# Dirac exchange energy of the statistical atom

Let $n_0(\mathbf r)$ be the Thomas–Fermi density of a neutral atom with nuclear charge $Z$. The Dirac exchange energy on this density is

$$E_x[n_0]=-A\int n_0^{4/3}\,d^3r=-\frac{4}{\pi^2}\,b\,Z^2 I,\qquad A=\frac34\left(\frac3\pi\right)^{1/3},\qquad I=\int_0^\infty\chi^2\,dx ,$$

where $\chi(x)$ is the Thomas–Fermi function, $r=bx$, and $b\propto Z^{-1/3}$ is the Thomas–Fermi length. Numerically, $I=0.6154$ and $E_x=-0.2208\,Z^{5/3}$ hartree. The same expression is the leading energy shift when exchange is added to the Thomas–Fermi atom. The first derivation below integrates an energy density. The second follows the response of the potential at the nucleus.

## Conventions and the Thomas–Fermi atom

Atomic units are used: energies are in hartree and lengths in bohr. The electrostatic potential is $\varphi$, and an electron has potential energy $-\varphi$. The nucleus is a point charge, and the electron gas is nonrelativistic and spin-unpolarized. Its local Fermi momentum $p$ and density are related by $n=p^3/(3\pi^2)$.

The Thomas–Fermi energy functional is

$$E_{\rm TF}[n]=C\int n^{5/3}d^3r-Z\int\frac nr\,d^3r+D[n],\qquad C=\frac3{10}(3\pi^2)^{2/3},$$

$$D[n]=\frac12\iint\frac{n(\mathbf r)n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

For the neutral atom the chemical potential is zero, so the minimizing density satisfies

$$\frac{p_0^2}{2}=\frac53Cn_0^{2/3}=\varphi_0 .$$

Write $\varphi_0=Z\chi(x)/r$ with $r=bx$. Poisson's equation, $\nabla^2\varphi_0=4\pi n_0$ for $r>0$, becomes

$$\chi''=\frac{4}{3\pi}\,2^{3/2}Z^{1/2}b^{3/2}\,\frac{\chi^{3/2}}{x^{1/2}} .$$

The prefactor is one for

$$b=\frac12\left(\frac{3\pi}{4}\right)^{2/3}Z^{-1/3}.$$

Hence $\chi''=\chi^{3/2}x^{-1/2}$, with $\chi(0)=1$ and $\chi(\infty)=0$. Sommerfeld's asymptotic form of this solution is $\chi\to12^2/x^3$.

## First derivation: integrating the exchange energy density

### Exchange energy of the local gas

Fill all plane waves up to momentum $p$ with both spins. The one-particle density matrix, summed over spin, depends on the separation $s$ alone:

$$\gamma(s)=2\int_{k<p}\frac{d^3k}{(2\pi)^3}e^{i\mathbf k\cdot\mathbf s}=3n\,\frac{j_1(ps)}{ps}.$$

The exchange energy per unit volume of the Slater determinant is therefore

$$-\frac14\int\frac{\gamma(s)^2}{s}\,d^3s=-\frac{9\pi n^2}{p^2}\int_0^\infty\frac{j_1(y)^2}{y}\,dy .$$

The relations $j_0'=-j_1$ and $j_1'=j_0-2j_1/y$ give

$$\frac{d}{dy}\left(j_0^2+j_1^2\right)=-\frac{4j_1^2}{y}.$$

Since $j_0^2+j_1^2$ falls from one to zero, the integral equals $1/4$. With $n=p^3/(3\pi^2)$, the exchange energy density is

$$-\frac{p^4}{4\pi^3}=-A\,n^{4/3}.$$

### Reduction to one integral

On the Thomas–Fermi density $p_0^2=2\varphi_0=2Z\chi/r$, and so $p_0^4=4Z^2\chi^2/r^2$. Integration over the atom gives

$$E_x[n_0]=-\frac1{4\pi^3}\int_0^\infty 4\pi r^2\,\frac{4Z^2\chi^2}{r^2}\,dr=-\frac4{\pi^2}\,b\,Z^2\int_0^\infty\chi^2dx .$$

### Value of the integral

The scale invariance of the Thomas–Fermi equation reduces it to first order. Define

$$t=\left(\frac{x^3\chi}{12^2}\right)^{1/6},\qquad u=-\left(\frac{16}{3}\right)^{1/3}\chi^{-4/3}\chi' .$$

These definitions imply $x\chi'/\chi=-3t^2u$. Together with the equation for $\chi''$ they give

$$\frac{dt}{dx}=\frac{t}{2x}(1-t^2u),\qquad \frac{du}{dx}=\frac{4t}{x}(tu^2-1),$$

and division yields

$$(1-t^2u)\frac{du}{dt}=8(tu^2-1).$$

The nucleus is at $t=0$. Infinity is at $t=1$, where $u=1$. Inserting $u=1+a(1-t)+\dots$ near $t=1$ gives $a^2-18a+8=0$. Since $1-t^2u=(2-a)(1-t)+\dots$, $t$ rises toward one with increasing $x$ if $a<2$. This selects the smaller root.

The integral can be carried along with $u$. Let

$$g(t)=\frac{\chi^{-5/3}}{2\cdot12^{2/3}}\int_x^\infty\chi(x')^2dx'.$$

From $x=12^{2/3}t^2\chi^{-1/3}$ and the equation for $dt/dx$,

$$\chi^2dx=2\cdot12^{2/3}\,\frac{t\,\chi^{5/3}}{1-t^2u}\,dt,\qquad \frac1\chi\frac{d\chi}{dt}=-\frac{6tu}{1-t^2u}.$$

Differentiating $g$ then gives a linear equation:

$$(1-t^2u)\frac{dg}{dt}=t(10ug-1),\qquad I=2\cdot12^{2/3}g(0).$$

Two solutions for $g$ differ by a multiple of $\chi^{-5/3}$, which diverges at $t=1$. Finiteness there selects the required solution, with $g(1)=1/10$.

For the numerical solution, $u$ and $g$ are expanded in the Chebyshev polynomials $T_k(2t-1)$, $k=0,\dots,13$, and the equations are imposed at the 14 zeros of $T_{14}(2t-1)$. For an iterate $U$, Newton's method determines the next iterate $u$ from

$$(1-t^2U)u'-(t^2U'+16tU)u=-8-8tU^2-t^2UU'.$$

Three steps start from $U=1+a(1-t)/[1-\frac34(1-t)]$. They give the initial slope $-\chi'(0)=(3/16)^{1/3}u(0)=1.588$. The linear equation for $g$ then gives

$$I=0.6154.$$

Inserting $b$ gives

$$E_x[n_0]=-\frac{2}{\pi^2}\left(\frac{3\pi}{4}\right)^{2/3}I\,Z^{5/3}=-0.2208\,Z^{5/3}\ \text{hartree}.$$

### From exchange energy to energy shift

Let $E_{\rm TFD}$ be the infimum of $E_{\rm TF}[n]-A\int n^{4/3}d^3r$ over nonnegative densities with $\int n\,d^3r=Z$ and finite kinetic energy. The trial density $n_0$ gives the upper bound

$$E_{\rm TFD}\le E_{\rm TF}[n_0]+E_x[n_0].$$

For a lower bound, expand the Coulomb terms about $n_0$ and use $\varphi_0=\frac53Cn_0^{2/3}$:

$$E_{\rm TF}[n]-E_{\rm TF}[n_0]=C\int\left[n^{5/3}-n_0^{5/3}-\frac53n_0^{2/3}(n-n_0)\right]d^3r+D[n-n_0].$$

The last term is nonnegative. Put $v=n^{1/3}$ and $w=n_0^{1/3}$. The bracket equals $\frac13(v-w)^2P$, with

$$P=3v^3+6v^2w+4vw^2+2w^3,$$

while $n^{4/3}-n_0^{4/3}=(v-w)Q$, with

$$Q=v^3+v^2w+vw^2+w^3.$$

Completing the square in $v-w$ gives

$$\frac C3(v-w)^2P-A(v-w)Q\ge-\frac{3A^2Q^2}{4CP}\ge-\frac{3A^2}{8C}Q\ge-\frac{3A^2}{4C}(n+n_0).$$

The second inequality uses $P\ge2Q$. The third uses $2(v^3+w^3)-Q=(v-w)^2(v+w)\ge0$. Since $n$ and $n_0$ each integrate to $Z$,

$$E_x[n_0]-\frac{45}{16\pi^2}Z\le E_{\rm TFD}-E_{\rm TF}[n_0]\le E_x[n_0].$$

The uncertainty is at most proportional to $Z$, whereas $E_x[n_0]$ is proportional to $Z^{5/3}$. Their ratio vanishes as $Z\to\infty$, so $E_x[n_0]$ is the leading shift.

The two-sided bound on $E_{\rm TFD}-E_{\rm TF}[n_0]$ is plotted against $Z$ for neutral atoms, with both sides divided by $Z^{5/3}$. The upper bound is then constant, and the lower bound rises toward it as $Z$ increases.

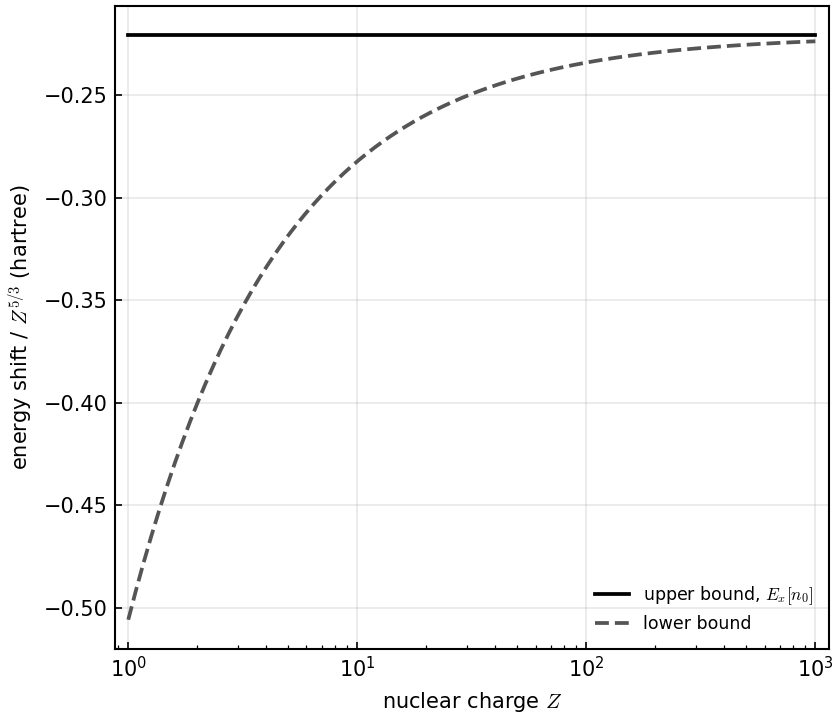

For a free silicon atom treated in this model, $Z=14$ and $b=0.367$ bohr. The exchange energy is $-18.0$ hartree, and the Thomas–Fermi–Dirac shift lies between $-21.9$ and $-18.0$ hartree.

## Second derivation: response of the potential at the nucleus

This route finds the shift without integrating an exchange energy density over the atom. Multiply the exchange interaction by a parameter $\lambda$, and write the minimum energy of the neutral atom as

$$E(\lambda,Z)=E_0(Z)+\lambda E_1(Z)+\dots$$

The aim is to find $E_1$.

### Exchange energy of an electron at the Fermi surface

An electron with momentum $\mathbf k$ exchanges with the occupied states of its own spin. Its exchange energy is

$$\Sigma(\mathbf k)=-\int_{q<p}\frac{d^3q}{(2\pi)^3}\,\frac{4\pi}{|\mathbf k-\mathbf q|^2}.$$

For $|\mathbf k|=p$, place the origin of spherical coordinates at $\mathbf k$ on the surface of the Fermi sphere. Let $\alpha$ be the angle from the inward normal. A ray at angle $\alpha$ has length $2p\cos\alpha$ inside the sphere, and the radial Jacobian cancels the denominator. Thus

$$\Sigma(p)=-\frac{4\pi}{(2\pi)^3}\,2\pi\int_0^{\pi/2}2p\cos\alpha\sin\alpha\,d\alpha=-\frac p\pi .$$

The Hartree–Fock energy of the uniform gas is quadratic in the occupations. Its derivative with respect to an occupation at the Fermi surface is the corresponding one-electron energy, so the local equilibrium condition is

$$\frac{p^2}{2}-\lambda\frac p\pi=\varphi+\mu .$$

### Scaling and the nuclear derivative

The exchange potential is proportional to $n^{1/3}$, so the exchange energy density is proportional to $n^{4/3}$. Substitute $n(\mathbf r)=Z^2\nu(Z^{1/3}\mathbf r)$, where $\nu$ integrates to one. The Thomas–Fermi terms scale as $Z^{7/3}$ and the exchange term as $\lambda Z^{5/3}$. Therefore $E_1\propto Z^{5/3}$, and

$$E_1=\frac35Z\frac{dE_1}{dZ}.$$

The energy is stationary with respect to density changes at fixed electron number. When $Z$ and the electron number increase together,

$$\frac{dE}{dZ}=-\int\frac nr\,d^3r+\mu=\lim_{r\to0}\left(\varphi-\frac Zr\right)+\mu .$$

Let $\varphi_1$ and $\mu_1$ be the coefficients of $\lambda$ in $\varphi$ and $\mu$, and set $U_1=\varphi_1+\mu_1$. The coefficient of $\lambda$ in the preceding equation is

$$\frac{dE_1}{dZ}=U_1(0).$$

### Linear response equation

To first order, $p=p_0+\lambda p_1$. The equilibrium condition gives $p_0p_1=U_1+p_0/\pi$, and hence

$$n_1=\frac{p_0^2p_1}{\pi^2}=\frac{p_0U_1+p_0^2/\pi}{\pi^2}.$$

Set $f=rU_1$. Poisson's equation $\nabla^2U_1=4\pi n_1$, written in $x=r/b$, becomes

$$f''=\frac32\sqrt{\frac\chi x}\,f+S\chi,\qquad S=\frac{8Zb^2}{\pi^2}.$$

Because $U_1(0)$ is finite, $f(0)=0$. At large $x$ the equation tends to $f''=18f/x^2+12^2S/x^3$. Its particular solution is $-9S/x$, and its homogeneous solutions are powers $x^k$ with $k(k-1)=18$. One exponent is greater than 4, and the other is less than $-3$. Finiteness of $U_1$ at infinity excludes the growing power, and hence $f\to0$.

### The slope from a Wronskian

The scale invariance of the Thomas–Fermi equation supplies a solution of the homogeneous equation:

$$h=3\chi+x\chi',\qquad h''=\frac32\sqrt{\frac\chi x}\,h .$$

To verify it, write $G=\chi^{3/2}x^{-1/2}=\chi''$. Then $h''=5G+xG'$, and differentiating $G$ gives the stated right-hand side. Moreover, $h(0)=3$ and $h\to0$ at infinity.

Multiply the equation for $f$ by $h$, subtract $f$ times the equation for $h$, and integrate:

$$\left[hf'-fh'\right]_0^\infty=S\int_0^\infty h\chi\,dx .$$

The upper limit contributes zero, and the lower limit gives $-3f'(0)$ on the left. Integration by parts on the right gives

$$\int_0^\infty(3\chi+x\chi')\chi\,dx=3I-\frac12I=\frac52I .$$

Therefore $f'(0)=-\frac56SI$. Since $f=rU_1$ and $r=bx$,

$$U_1(0)=\frac{f'(0)}b=-\frac{20}{3\pi^2}ZbI .$$

The scaling relation now gives

$$E_1=\frac35ZU_1(0)=-\frac4{\pi^2}\,b\,Z^2I=-0.2208\,Z^{5/3}\ \text{hartree}.$$

This is the expression obtained from the exchange energy density. The value of $I$ is a property of the common Thomas–Fermi function.

## What each route assumes

Both routes assume a neutral, nonrelativistic atom with a point nucleus and a spin-unpolarized electron gas. Both apply the exchange of a uniform gas locally and use the Thomas–Fermi function of the unperturbed atom.

The first route evaluates $E_x[n_0]$ from the local plane-wave determinant and the density $n_0$. This evaluation requires no solution of the Thomas–Fermi–Dirac equation. Identifying the result with the leading shift uses the stated class of densities, the neutral equilibrium condition for $n_0$, and the nonnegativity of $D$. It does not assume that a minimizing Thomas–Fermi–Dirac density exists.

The second route assumes that the energy, the potential at the nucleus and the chemical potential have first-order expansions in $\lambda$. It also assumes that their coefficients are given by the linear response equation with $U_1$ finite at the nucleus and at infinity. The energy then follows from stationarity, scaling and the Wronskian, without the two-sided energy bound of the first route.